\section*{Powers of ladder operators and the $\Delta K=2$ elements of an asymmetric top: solution key}

\subsection*{Question and conventions}

Let $J_x$, $J_y$, $J_z$ be Hermitian operators that act irreducibly on a multiplet of dimension $2j+1$, with
\begin{equation}
[J_x,J_y]=i\hbar J_z \quad\mbox{and cyclic permutations},\qquad J_\pm=J_x\pm iJ_y .
\label{eq:comm}
\end{equation}
Hermiticity gives $J_-=J_+^\dagger$. The orthonormal basis vectors $|j\,m\rangle$ obey
\begin{equation}
J^2|j\,m\rangle=\hbar^2j(j+1)|j\,m\rangle,\qquad J_z|j\,m\rangle=\hbar m|j\,m\rangle ,
\label{eq:basis}
\end{equation}
where $m=-j,-j+1,\dots,j$ and each value occurs once. Their relative phases are chosen so that $\langle j\,m{+}1|J_+|j\,m\rangle\ge 0$. Taking the adjoint shows that the elements of $J_-$ are then non-negative too. The power $k$ is a non-negative integer, and $0!=1$.

The result to be derived is
\begin{equation}
(J_\pm)^k|j\,m\rangle=\hbar^k
\sqrt{\frac{(j\mp m)!\,(j\pm m+k)!}{(j\pm m)!\,(j\mp m-k)!}}\;|j\,m{\pm}k\rangle ,
\qquad 0\le k\le j\mp m ,
\label{eq:main}
\end{equation}
with $(J_\pm)^k|j\,m\rangle=0$ for $k>j\mp m$. It has two corollaries on the multiplet:
\begin{equation}
|j\,m\rangle=\sqrt{\frac{(j+m)!}{(2j)!\,(j-m)!}}\left(\frac{J_-}{\hbar}\right)^{j-m}|j\,j\rangle ,
\label{eq:build}
\end{equation}
\begin{equation}
(J_\pm)^{2j+1}=0 .
\label{eq:nil}
\end{equation}

Part (a) asks for a derivation from the commutators, part (b) for a second one by differentiation of polynomials, and part (c) for the assumptions of each. Part (d) applies the result to a model of the H$_2$O molecule.

\subsection*{(a) First derivation: norms and a telescoping product [8 marks]}

\textbf{Step 1: the ladder property [2].} The commutators (\ref{eq:comm}) give
\begin{equation}
[J_z,J_\pm]=i\hbar J_y\pm i(-i\hbar J_x)=\pm\hbar J_\pm ,\qquad [J^2,J_\pm]=0 .
\end{equation}
Therefore
\begin{equation}
J_zJ_\pm|j\,m\rangle=(J_\pm J_z\pm\hbar J_\pm)|j\,m\rangle=\hbar(m\pm1)J_\pm|j\,m\rangle .
\end{equation}
The vector $J_\pm|j\,m\rangle$ lies in the multiplet. It is either zero or an eigenvector of $J_z$ with eigenvalue $\hbar(m\pm1)$. Each eigenvalue occurs once, so
\begin{equation}
J_\pm|j\,m\rangle=c_\pm(m)\,|j\,m{\pm}1\rangle .
\end{equation}
At $m=\pm j$ there is no eigenvector with the shifted eigenvalue, and the left side vanishes.

\textbf{Step 2: the norm of one step [2].} Multiplying out the two ladder operators gives
\begin{equation}
J_\mp J_\pm=J_x^2+J_y^2\pm i[J_x,J_y]=J^2-J_z^2\mp\hbar J_z .
\end{equation}
Since $J_\mp=J_\pm^\dagger$, the expectation value of this product is the squared norm of $J_\pm|j\,m\rangle$:
\begin{equation}
|c_\pm(m)|^2=\hbar^2\left[j(j+1)-m(m\pm1)\right]=\hbar^2(j\mp m)(j\pm m+1) .
\label{eq:step}
\end{equation}
The phase convention selects the non-negative square root.

\textbf{Step 3: $k$ steps [2].} Let $0\le k\le j\mp m$. After $i$ steps the projection is $m\pm i$. Replacing $m$ by $m\pm i$ in (\ref{eq:step}) turns the two factors into $j\mp m-i$ and $j\pm m+i+1$. The coefficient of $|j\,m{\pm}k\rangle$ is the product of the single-step coefficients, whose square is
\begin{equation}
\hbar^{2k}\prod_{i=0}^{k-1}(j\mp m-i)\,(j\pm m+i+1) .
\end{equation}
The first factors run downwards from $j\mp m$ to $j\mp m-k+1$, and the second run upwards from $j\pm m+1$ to $j\pm m+k$. Hence
\begin{equation}
\prod_{i=0}^{k-1}(j\mp m-i)=\frac{(j\mp m)!}{(j\mp m-k)!},\qquad
\prod_{i=0}^{k-1}(j\pm m+i+1)=\frac{(j\pm m+k)!}{(j\pm m)!} .
\end{equation}
The square root of their product, times $\hbar^k$, is the coefficient in (\ref{eq:main}).

\textbf{Step 4: termination and corollaries [2].} For $k=j\mp m$ the vector has reached $|j\,{\pm}j\rangle$. One further application gives zero by step 1, and so does every higher power. To build the multiplet from its top, set $m=j$ and take the lower sign in (\ref{eq:main}). With $k=j-m'$ this becomes
\begin{equation}
\left(\frac{J_-}{\hbar}\right)^{j-m'}|j\,j\rangle=\sqrt{\frac{(2j)!\,(j-m')!}{(j+m')!}}\;|j\,m'\rangle .
\end{equation}
Division by the non-zero root and renaming $m'$ as $m$ gives (\ref{eq:build}). Finally, $j\mp m\le 2j$ for every $m$, so the power $2j+1$ annihilates every basis vector. This proves (\ref{eq:nil}). The power $2j$ does not vanish, because
\begin{equation}
(J_-)^{2j}|j\,j\rangle=\hbar^{2j}(2j)!\,|j\,{-}j\rangle .
\label{eq:last}
\end{equation}

\subsection*{(b) Second derivation: polynomials in two variables [8 marks]}

\textbf{Step 1: a concrete multiplet [3].} Take the homogeneous polynomials of degree $2j$ in two variables $u$ and $v$. They form a space of dimension $2j+1$. Define on it
\begin{equation}
{\cal J}_+=\hbar\,u\,\partial_v,\qquad {\cal J}_-=\hbar\,v\,\partial_u,\qquad
{\cal J}_z=\frac{\hbar}{2}\left(u\,\partial_u-v\,\partial_v\right) .
\label{eq:poly}
\end{equation}
The product rule gives
\begin{equation}
[{\cal J}_+,{\cal J}_-]=\hbar^2\left(u\,\partial_u-v\,\partial_v\right)=2\hbar{\cal J}_z .
\end{equation}
The operator ${\cal J}_+$ moves one power from $v$ to $u$, and ${\cal J}_-$ moves one back, so $[{\cal J}_z,{\cal J}_\pm]=\pm\hbar{\cal J}_\pm$. These relations are equivalent to (\ref{eq:comm}).

Choose the inner product in which different monomials are orthogonal and
\begin{equation}
\langle u^av^b,\,u^av^b\rangle=a!\,b! .
\end{equation}
The operators ${\cal J}_+$ and ${\cal J}_-$ are adjoint to each other, since for $b\ge1$
\begin{equation}
\langle u^{a+1}v^{b-1},\,u\,\partial_v\,u^av^b\rangle=b\,(a+1)!\,(b-1)!=(a+1)!\,b! ,
\end{equation}
\begin{equation}
\langle v\,\partial_u\,u^{a+1}v^{b-1},\,u^av^b\rangle=(a+1)\,a!\,b!=(a+1)!\,b! ,
\end{equation}
and all other elements between monomials vanish on both sides. Thus the three Cartesian components are Hermitian.

The space is irreducible. Take any non-zero polynomial in an invariant subspace, and let $b$ be its highest power of $v$. Applying $(u\,\partial_v)^b$ removes every term with a lower power of $v$ and leaves a non-zero multiple of $u^{2j}$. Powers of $v\,\partial_u$ then produce every monomial, so the subspace is the whole space.

\textbf{Step 2: identification with $|j\,m\rangle$ [2].} By the uniqueness theorem for the angular momentum algebra, two irreducible Hermitian representations of equal finite dimension are unitarily equivalent. Hence a unitary map $W$ exists that takes the given multiplet to the polynomials and each $J$ to the corresponding ${\cal J}$. The normalized eigenvectors of ${\cal J}_z$ are
\begin{equation}
e_m=\frac{u^{j+m}\,v^{j-m}}{\sqrt{(j+m)!\,(j-m)!}},\qquad {\cal J}_z e_m=\hbar m\,e_m .
\end{equation}
No eigenvalue repeats, so $W|j\,m\rangle=\omega_m e_m$ with $|\omega_m|=1$. For $m<j$ this implies
\begin{equation}
\langle j\,m{+}1|J_+|j\,m\rangle=\omega_{m+1}^*\,\omega_m\,\langle e_{m+1},{\cal J}_+e_m\rangle .
\end{equation}
The last factor is positive because differentiation of $v^{j-m}$ gives a positive coefficient. The left side is non-negative by convention. Therefore $\omega_{m+1}=\omega_m$, and one common phase remains, which cancels from (\ref{eq:main}).

\textbf{Step 3: the $k$th power [2].} Multiplication by $u$ commutes with $\partial_v$. The power of the operator is therefore a single repeated derivative:
\begin{equation}
({\cal J}_+)^k=\hbar^k\,u^k\,\partial_v^k .
\label{eq:kth}
\end{equation}
For $k\le j-m$ it acts as
\begin{equation}
({\cal J}_+)^k e_m=\hbar^k\,\frac{(j-m)!}{(j-m-k)!}\;
\frac{u^{j+m+k}\,v^{j-m-k}}{\sqrt{(j+m)!\,(j-m)!}} .
\end{equation}
The monomial on the right equals $\sqrt{(j+m+k)!\,(j-m-k)!}\;e_{m+k}$. Inserting this and collecting factorials gives
\begin{equation}
({\cal J}_+)^k e_m=\hbar^k\sqrt{\frac{(j-m)!\,(j+m+k)!}{(j+m)!\,(j-m-k)!}}\;e_{m+k} .
\end{equation}
Exchanging $u$ and $v$ exchanges ${\cal J}_+$ with ${\cal J}_-$ and $e_m$ with $e_{-m}$. The same formula with $m$ replaced by $-m$ therefore holds for the lowering operator. Both signs of (\ref{eq:main}) follow. For $k>j\mp m$ the derivative is of higher order than the power it acts on, and the result is zero.

\textbf{Step 4: corollaries [1].} The top state is $e_j=u^{2j}/\sqrt{(2j)!}$. Differentiating it $j-m$ times with respect to $u$ gives
\begin{equation}
(v\,\partial_u)^{j-m}e_j=\frac{\sqrt{(2j)!}}{(j+m)!}\,u^{j+m}v^{j-m}
=\sqrt{\frac{(2j)!\,(j-m)!}{(j+m)!}}\;e_m ,
\end{equation}
which is (\ref{eq:build}). A derivative of order $2j+1$ annihilates every polynomial of degree $2j$. This is (\ref{eq:nil}).

\subsection*{(c) What each route assumes [3 marks]}

\textbf{Both routes [1].} Both take the commutators, Hermiticity, a finite multiplet and the phase convention as premises. If the basis is changed to $|j\,m\rangle'=e^{i\theta_m}|j\,m\rangle$, the coefficient in (\ref{eq:main}) acquires the factor $e^{i(\theta_m-\theta_{m\pm k})}$, while its modulus is unchanged. The nilpotency (\ref{eq:nil}) belongs to one value of $j$. On a space containing multiplets of unbounded $j$, equation (\ref{eq:last}) shows that no fixed power of $J_-$ vanishes.

\textbf{Route (a) [1].} This route assumes the spectrum (\ref{eq:basis}): the eigenvalue of $J^2$, the range of $m$ and the single occurrence of each $m$. The eigenvalue of $J^2$ supplies the norm in (\ref{eq:step}). No concrete realization of the operators is required.

\textbf{Route (b) [1].} This route assumes that the multiplet is irreducible and has dimension $2j+1$, and it uses the uniqueness theorem to transfer the polynomial result to the given vectors. It does not use the eigenvalue of $J^2$ or the single-step norm (\ref{eq:step}). The factorials come from repeated differentiation and from the norms of monomials.

\subsection*{(d) The $\Delta K=2$ elements of the top [6 marks]}

\textbf{Step 1: molecule-fixed components [2].} A molecule of the process gas H$_2$O is modelled as a rigid asymmetric top. Its rotational constants are assumed to be $A=$ 28, $B=$ 14 and $C=$ 9 cm$^{-1}$. The molecule-fixed axes $z$, $x$, $y$ belong to $A$, $B$, $C$ in this order. With energies written as wavenumbers, the Hamiltonian is
\begin{equation}
\frac{H}{hc}=\frac{1}{\hbar^2}\left(A P_z^2+B P_x^2+C P_y^2\right) .
\end{equation}
The molecule-fixed components $P$ of the total angular momentum obey commutators of reversed sign, $[P_x,P_y]=-i\hbar P_z$ and cyclic permutations. Setting $N_x=P_x$, $N_y=-P_y$, $N_z=P_z$ restores the signs of (\ref{eq:comm}). The operator that raises $K$ is thus $N_+=P_x-iP_y$. The results above apply to $N_\pm$ with $j\to J$ and $m\to K$, at a fixed space-fixed projection.

\textbf{Step 2: the matrix elements [2].} Since $P_x^2-P_y^2=\frac12(N_+^2+N_-^2)$, the Hamiltonian becomes
\begin{equation}
\frac{H}{hc}=\frac{1}{\hbar^2}\left[\frac{B+C}{2}\left(N^2-N_z^2\right)+A N_z^2+\frac{B-C}{4}\left(N_+^2+N_-^2\right)\right] .
\end{equation}
Equation (\ref{eq:main}) with $k=2$ gives
\begin{equation}
\frac{\langle J\,K{\pm}2|H|J\,K\rangle}{hc}=\frac{B-C}{4}
\sqrt{(J\mp K)(J\mp K-1)(J\pm K+1)(J\pm K+2)} .
\label{eq:dk2}
\end{equation}
For $J=2$ the element between $K=0$ and $K=\pm2$ is $\frac{\sqrt6}{2}(B-C)=$ 6.12 cm$^{-1}$. The element between $K=-1$ and $K=1$ is $\frac32(B-C)=$ 7.50 cm$^{-1}$.

\textbf{Step 3: the levels for $J=2$ [2].} The states $K=\pm1$ have equal diagonal elements $A+\frac52(B+C)$. Their sum and difference are shifted by plus and minus the element just found. The difference of $K=2$ and $K=-2$ has no coupling to $K=0$ and keeps the value $2(A+B+C)+D$, where $D=(A-B)+(A-C)$. Their normalized sum couples to $K=0$ with $\sqrt2$ times the single element:
\begin{equation}
\left(\begin{array}{cc}3(B+C)&\sqrt3\,(B-C)\\ \sqrt3\,(B-C)&2(A+B+C)+D\end{array}\right) .
\end{equation}
With $S=\sqrt{D^2+3(B-C)^2}$, its eigenvalues are $2(A+B+C)\pm S$. The five levels of the model are:

\begin{center}
\begin{tabular}{lll}
\hline
States mixed & Level$/hc$ & Value (cm$^{-1}$)\\
\hline
$K=0$ and sum of $K=\pm2$ & $2(A+B+C)-S$ & 67.88\\
difference of $K=\pm1$ & $A+\frac52(B+C)-\frac32(B-C)$ & 78.00\\
sum of $K=\pm1$ & $A+\frac52(B+C)+\frac32(B-C)$ & 93.00\\
difference of $K=\pm2$ & $2(A+B+C)+D$ & 135.00\\
$K=0$ and sum of $K=\pm2$ & $2(A+B+C)+S$ & 136.12\\
\hline
\end{tabular}
\end{center}

The pair $K=\pm1$ is split by $3(B-C)=$ 15 cm$^{-1}$, linearly in $B-C$, because one application of $N_\pm^2$ connects its members. The pair $K=\pm2$ needs two applications, through $K=0$. Its splitting is
\begin{equation}
S-D=\frac32\,\frac{(B-C)^2}{D}+O\left((B-C)^4\right) ,
\end{equation}
where the expansion holds $D>0$ fixed. For the assumed constants the left side is 1.12 cm$^{-1}$ and the leading term is 1.14 cm$^{-1}$.

How do the two splittings grow with the asymmetry $B-C$, and where does the leading term cease to describe the $K=\pm2$ pair? The figure shows both splittings for $J=2$ against $B-C$, with $D$ held at 33 cm$^{-1}$, and a vertical line marks the assumed constants. The $K=\pm1$ splitting rises along a straight line, while that of $K=\pm2$ starts quadratically and stays much smaller; its leading term is close to $S-D$ at the marked value and increasingly too large beyond it.

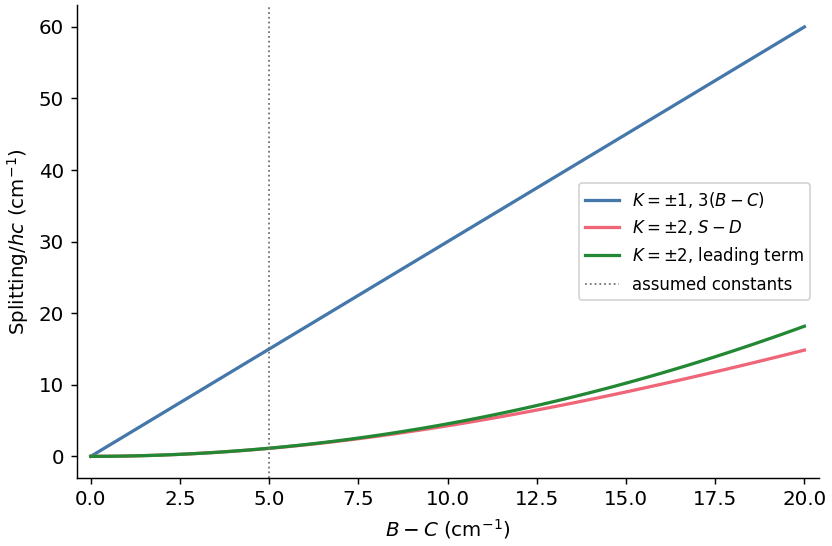

